\section*{Zn--In--As ampoule source for InAs: what temperature fixes}

\textbf{Conventions and model.} I count Zn, In and As as the three components. Chemical potentials $\mu$ and free energies $G$ are molar, $G$ being per mole of formula unit. The partial pressure of species $j$ is $p_j$, and the standard pressure is $p^\circ=$ 10⁵ Pa. I assume a model phase set: Zn-doped InAs, Zn$_3$As$_2$, ZnAs$_2$ and vapour. The wafer is itself part of the InAs phase. Equilibrium holds between the vapour, the source and the wafer surface, while the wafer interior may still be taking up zinc.

\subsection*{Problem 1. Count the freedom}

Four phases coexist: In$_{1-x}$Zn$_x$As with $0\le x<1$, Zn$_3$As$_2$, ZnAs$_2$ and vapour. How many intensive variables can I choose, and does temperature qualify as the choice?

\textbf{Solution.} Each phase obeys a Gibbs--Duhem equation,
\begin{equation}
S\,dT-V\,dP+n_{\rm Zn}\,d\mu_{\rm Zn}+n_{\rm In}\,d\mu_{\rm In}+n_{\rm As}\,d\mu_{\rm As}=0 ,
\label{gd}
\end{equation}
with the same $T$, $P$ and $\mu$ in every phase. For $c$ components there are $c+2$ variables. If the equations of $\varphi$ phases are independent, the number of degrees of freedom is
\begin{equation}
F=c+2-\varphi=3+2-4=1 .
\label{rule}
\end{equation}

To see whether $T$ can be that one variable, I set $dT=0$ and ask whether the other four differentials must vanish. Let $v_1,v_2,v_3$ be the molar volumes of the condensed phases in the order listed. Let a sample of vapour have volume $V_g$ and contain $z$, $i$ and $a$ moles of Zn, In and As. The coefficient matrix is
\begin{equation}
M=\begin{pmatrix}-v_1&x&1-x&1\\-v_2&3&0&2\\-v_3&1&0&2\\-V_g&z&i&a\end{pmatrix}.
\end{equation}
The vapour sample has the composition of $\nu_1,\nu_2,\nu_3$ moles of the condensed phases, where
\begin{equation}
\begin{aligned}
\nu_1&=\frac{i}{1-x},\qquad z'=z-x\nu_1,\qquad a'=a-\nu_1,\\
\nu_2&=\frac{2z'-a'}{4},\qquad \nu_3=\frac{3a'-2z'}{4}.
\end{aligned}
\end{equation}
A negative $\nu$ means that the phase is a product of the evaporation reaction. Subtracting these multiples of the first three rows from the last leaves one entry there, so
\begin{equation}
\det M=-4(1-x)\,\Delta V,\qquad \Delta V=V_g-\nu_1v_1-\nu_2v_2-\nu_3v_3 .
\label{det}
\end{equation}
I take $\Delta V\neq0$: forming vapour from the condensed phases changes the volume. Then $M$ is invertible, and $dT=0$ forces $dP=d\mu_{\rm Zn}=d\mu_{\rm In}=d\mu_{\rm As}=0$.

Multiplying the amount of a phase by a constant multiplies its whole equation by that constant. The solution is unchanged, so the mass of a phase has no influence while the phase is present.

The wafer must be included in the count. Three condensed source phases without InAs, plus an InAs wafer and vapour, would make five phases. With independent equations this gives $F=0$, and temperature could not be chosen freely.

\subsection*{Problem 2. Turn fixed potentials into partial pressures}

Find the chemical potentials and the pressures of Zn and As$_4$ at a chosen $T$.

\textbf{Solution.} I now take the vapour as ideal, the two zinc arsenides as pure, and the InAs as dilute enough in zinc to have unit activity. I also drop the pressure dependence of the condensed free energies. With $G_\iota$, $G_\alpha$ and $G_\beta$ for InAs, Zn$_3$As$_2$ and ZnAs$_2$, equilibrium reads
\begin{equation}
\begin{aligned}
\mu_{\rm In}+\mu_{\rm As}&=G_\iota,\\
3\mu_{\rm Zn}+2\mu_{\rm As}&=G_\alpha,\\
\mu_{\rm Zn}+2\mu_{\rm As}&=G_\beta .
\end{aligned}
\label{three}
\end{equation}
Subtracting the last line from the second gives $\mu_{\rm Zn}$. The rest follows:
\begin{equation}
\mu_{\rm Zn}=\frac{G_\alpha-G_\beta}{2},\qquad
\mu_{\rm As}=\frac{3G_\beta-G_\alpha}{4},\qquad
\mu_{\rm In}=G_\iota-\frac{3G_\beta-G_\alpha}{4}.
\label{mu}
\end{equation}
The right-hand sides depend on $T$ alone. A vapour species containing $k$ Zn, $l$ In and $m$ As atoms has potential $k\mu_{\rm Zn}+l\mu_{\rm In}+m\mu_{\rm As}$, so its partial pressure is also fixed by $T$.

For Zn and As$_4$ I write two reactions:
\begin{equation}
\begin{aligned}
3\,{\rm ZnAs_2(s)}&\rightleftharpoons{\rm Zn_3As_2(s)}+{\rm As_4(g)} &&(K_1),\\
{\rm Zn_3As_2(s)}&\rightleftharpoons{\rm ZnAs_2(s)}+2\,{\rm Zn(g)} &&(K_2).
\end{aligned}
\end{equation}
With temperature-independent reaction enthalpies $\Delta H_r$ and entropies $\Delta S_r$,
\begin{equation}
K_r=\exp\!\left(\frac{\Delta S_r}{R}-\frac{\Delta H_r}{RT}\right),\qquad
p_{\rm As_4}=p^\circ K_1,\qquad p_{\rm Zn}=p^\circ\sqrt{K_2}.
\label{press}
\end{equation}

\subsection*{Problem 3. Find the equilibrium surface doping}

Zinc replaces indium as a singly ionised acceptor. Find its concentration $N$ in the neutral crystal next to the surface.

\textbf{Solution.} My premises are dilute acceptors, Boltzmann statistics for both carriers, and no other charged defects. All dissolved zinc is taken to be ionised on indium sites. The reaction is
\begin{equation}
{\rm Zn(g)}+\tfrac14{\rm As_4(g)}\rightleftharpoons {\rm Zn_{In}^-}+h^+ +{\rm As_{As}} .
\end{equation}
Let $N_s$ be the density of indium sites, $N_v$ the effective valence-band density of states, and $h$ the hole density. With $G_A$ the standard free energy of the added ZnAs unit and its hole,
\begin{equation}
\mu_{\rm Zn}+\mu_{\rm As}=G_A+RT\ln\frac{N}{N_s}+RT\ln\frac{h}{N_v}.
\label{unit}
\end{equation}
Collecting the temperature-dependent constants in $K_d$, I obtain
\begin{equation}
Nh=Q,\qquad Q=K_d\,\frac{p_{\rm Zn}}{p^\circ}\left(\frac{p_{\rm As_4}}{p^\circ}\right)^{1/4}.
\label{Q}
\end{equation}
Neutrality requires $h=N+n$, and the electron density is $n=n_i^2/h$, with $n_i$ the intrinsic density. Multiplying neutrality by $h$ gives $h^2=Q+n_i^2$. Therefore
\begin{equation}
N=\frac{Q}{\sqrt{n_i^2+Q}} .
\label{N}
\end{equation}
With all three condensed phases present, \eqref{press} turns $Q$ into
\begin{equation}
Q_*=K_d(T)\,K_2^{1/2}K_1^{1/4}.
\label{Qstar}
\end{equation}
Since $n_i$ is also a function of $T$, temperature fixes the surface doping.

\subsection*{Problem 4. How much source must I load?}

The result holds while both zinc arsenides survive. Express this as a condition on the load.

\textbf{Solution.} For the mass balance I keep Zn and As$_4$ as the vapour species. In an ampoule of free volume $V$ they amount to
\begin{equation}
n_{\rm Zn}=\frac{p_{\rm Zn}V}{RT},\qquad n_4=\frac{p_{\rm As_4}V}{RT}.
\label{gas}
\end{equation}
Let $Z$ be the moles of zinc loaded, and $D$ the moles of arsenic loaded in excess of indium. The wafer takes up $u$ moles of zinc, each accompanied by one arsenic atom. What remains for the two arsenides is
\begin{equation}
Z'=Z-n_{\rm Zn}-u,\qquad D'=D-4n_4-u .
\end{equation}
If $n_\alpha$ and $n_\beta$ are the moles of Zn$_3$As$_2$ and ZnAs$_2$, then $3n_\alpha+n_\beta=Z'$ and $2n_\alpha+2n_\beta=D'$. Hence
\begin{equation}
n_\alpha=\frac{2Z'-D'}{4},\qquad n_\beta=\frac{3D'-2Z'}{4}.
\end{equation}
Both are positive when
\begin{equation}
\tfrac23Z'<D'<2Z' .
\label{window}
\end{equation}

For a load of $s$ moles of each arsenide, $Z=D=4s$, and
\begin{equation}
n_\alpha=s+n_4-\frac{n_{\rm Zn}}2-\frac u4,\qquad
n_\beta=s-3n_4+\frac{n_{\rm Zn}}2-\frac u4 .
\label{left}
\end{equation}
Load size changes these remainders. It does not enter \eqref{press} or \eqref{Qstar}.

\subsection*{Problem 5. What happens when one arsenide disappears?}

Compare the three-condensed-phase source with other equilibria at the same temperature.

\textbf{Solution.} In any equilibrium stable against precipitation of the two arsenides,
\begin{equation}
3\mu_{\rm Zn}+2\mu_{\rm As}\le G_\alpha,\qquad
\mu_{\rm Zn}+2\mu_{\rm As}\le G_\beta .
\end{equation}
Adding these and dividing by four gives
\begin{equation}
\mu_{\rm Zn}+\mu_{\rm As}\le\frac{G_\alpha+G_\beta}{4}.
\label{bound}
\end{equation}
Equality requires both arsenides to be in equilibrium with the vapour. By \eqref{unit}, the left side controls $Q$, so $Q\le Q_*$. From \eqref{N},
\begin{equation}
\frac{d\ln N}{d\ln Q}=\frac{2n_i^2+Q}{2(n_i^2+Q)}>0 ,
\end{equation}
so $N$ is also largest at $Q_*$. Within the model, the reproducible source delivers the highest equilibrium doping at its temperature.

With one arsenide left, $F=2$, and the arsenic pressure is free at fixed $T$. I set $y=p_{\rm As_4}/p^\circ$. For $y>K_1$ the first reaction consumes Zn$_3$As$_2$, and ZnAs$_2$ remains. For $y<K_1$ the reverse holds. The last two equations of \eqref{three}, used one at a time, give
\begin{equation}
\begin{aligned}
\frac{p_{\rm Zn}}{p^\circ}&=\sqrt{\frac{K_1K_2}{y}}, & Q&=Q_*\left(\frac{y}{K_1}\right)^{-1/4} &&({\rm ZnAs_2},\ y>K_1),\\
\frac{p_{\rm Zn}}{p^\circ}&=\sqrt{K_2}\left(\frac{K_1}{y}\right)^{1/6}, & Q&=Q_*\left(\frac{y}{K_1}\right)^{1/12} &&({\rm Zn_3As_2},\ y<K_1).
\end{aligned}
\label{branches}
\end{equation}

Now I load ZnAs$_2$ with $e$ additional moles of arsenic atoms and neglect the wafer uptake. If ZnAs$_2$ remains and neither condensed arsenic nor Zn$_3$As$_2$ forms (so $y>K_1$), $D-2Z=e=4n_4-2n_{\rm Zn}$, or
\begin{equation}
4y-2\sqrt{\frac{K_1K_2}{y}}=\frac{eRT}{p^\circ V}.
\label{mass}
\end{equation}
The left side increases with $y$. Under these conditions a larger load of the same composition has a larger $e$, hence a larger $y$ and a lower doping. Here the source mass matters.

\subsection*{Problem 6. Apply the condition to an InAs wafer}

An ampoule of free volume 20 cm$^3$ is held at 850 K. It contains an InAs wafer and equal moles of Zn$_3$As$_2$ and ZnAs$_2$. I compare loads of 100 mg and 200 mg. The zinc uptake is that of a uniformly doped layer of concentration $N$, area 10 cm$^2$ and depth 5 $\mu$m. Find the pressures, the surface doping and the smallest adequate load. Then repeat the comparison for an arsenic-rich source.

\textbf{Solution.} The thermochemical and defect parameters are assumed, so the results belong to this model:

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value\\ \hline
$\Delta H_1$ & 150 kJ/mol\\
$\Delta S_1$ & 150 J/(mol K)\\
$\Delta H_2$ & 300 kJ/mol\\
$\Delta S_2$ & 220 J/(mol K)\\
$K_d$ at the ampoule temperature & 2 × 10⁴¹ cm$^{-6}$\\
$n_i$ at the ampoule temperature & 10¹⁸ cm$^{-3}$
\end{tabular}
\end{center}

\emph{Pressures and doping.} Equation \eqref{press} gives $p_{\rm As_4}=$ 4140 Pa and $p_{\rm Zn}=$ 33.7 Pa. From \eqref{Qstar} and \eqref{N}, the surface doping is
$N=$ 5.43 × 10¹⁸ cm$^{-3}$, with a hole density of 5.61 × 10¹⁸ cm$^{-3}$.

\emph{Smallest load.} The vapour holds 1.17 × 10⁻⁵ mol of As$_4$ and 9.55 × 10⁻⁸ mol of Zn. The wafer takes up 4.51 × 10⁻⁸ mol of zinc. For these values ZnAs$_2$ sets the lower limit in \eqref{left}:
\begin{equation}
s>3n_4-\frac{n_{\rm Zn}}2+\frac u4 .
\end{equation}
With atomic masses of 65.38 amu for Zn and 74.922 amu for As, the combined source must exceed 19.7 mg. Both loads pass:

\begin{center}
\begin{tabular}{llll}
Load (mg) & Zn$_3$As$_2$ left (mol) & ZnAs$_2$ left (mol) & $N$ (cm$^{-3}$)\\ \hline
100 & 1.90 × 10⁻⁴ & 1.43 × 10⁻⁴ & 5.43 × 10¹⁸\\
200 & 3.68 × 10⁻⁴ & 3.21 × 10⁻⁴ & 5.43 × 10¹⁸
\end{tabular}
\end{center}

Doubling the source changes what is left over and leaves the doping unchanged.

\emph{Arsenic-rich comparison.} I replace the source by 10⁻⁴ mol of ZnAs$_2$ and the same number of moles of additional arsenic atoms. Equation \eqref{mass} gives $p_{\rm As_4}=$ 8850 Pa, above the three-condensed-phase value, so Zn$_3$As$_2$ is absent. The doping is 4.92 × 10¹⁸ cm$^{-3}$. Doubling both ingredients raises the arsenic pressure to 1.77 × 10⁴ Pa and lowers the doping to 4.50 × 10¹⁸ cm$^{-3}$, a change of 8.62 percent at unchanged temperature.

The arsenic pressure $p_{\rm As_4}$ is varied in the plot of the surface doping $N$, with the temperature fixed at 850 K, $K_d$ at 2 × 10⁴¹ cm$^{-6}$ and $n_i$ at 10¹⁸ cm$^{-3}$. The doping peaks at 4140 Pa, where both arsenides coexist; to the left only Zn$_3$As$_2$ remains, to the right only ZnAs$_2$. The two arsenic-rich loads lie on the ZnAs$_2$ side, where the doping falls more steeply on the logarithmic pressure axis.

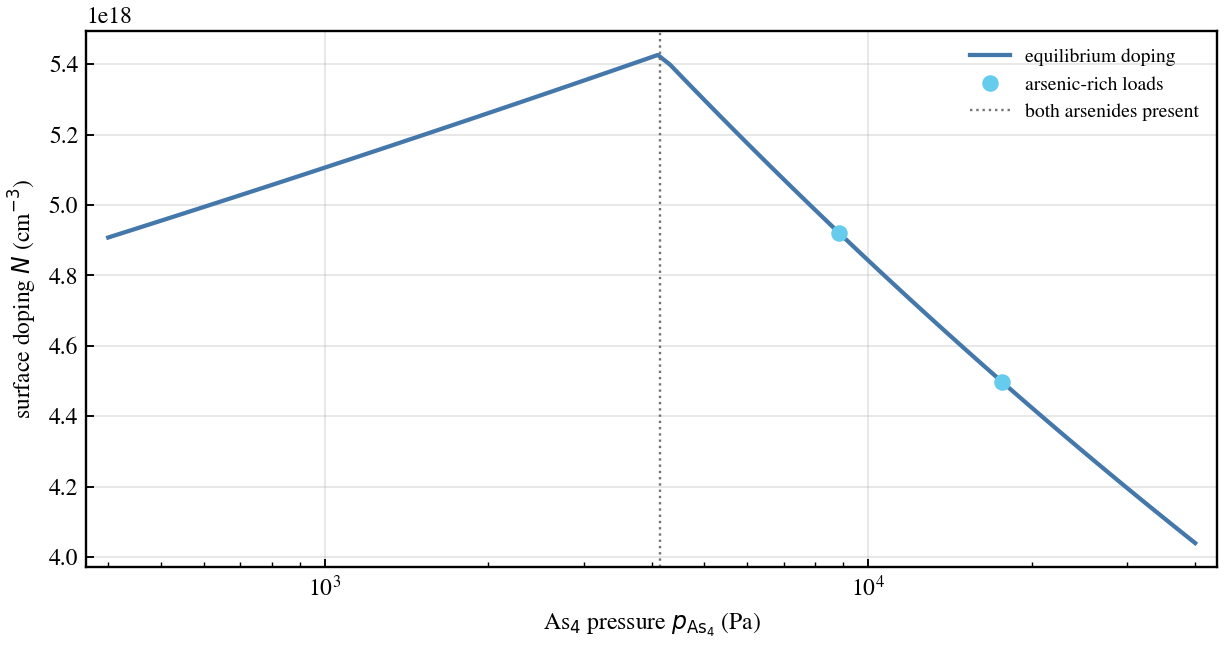

The condition for a reproducible source is therefore
\begin{equation}
{\rm InAs}+{\rm Zn_3As_2}+{\rm ZnAs_2}+{\rm vapour}
\quad\Longrightarrow\quad F=1,\qquad N=N(T),
\end{equation}
provided that the load satisfies \eqref{window} until the end of the anneal and the wafer surface stays in equilibrium with the vapour.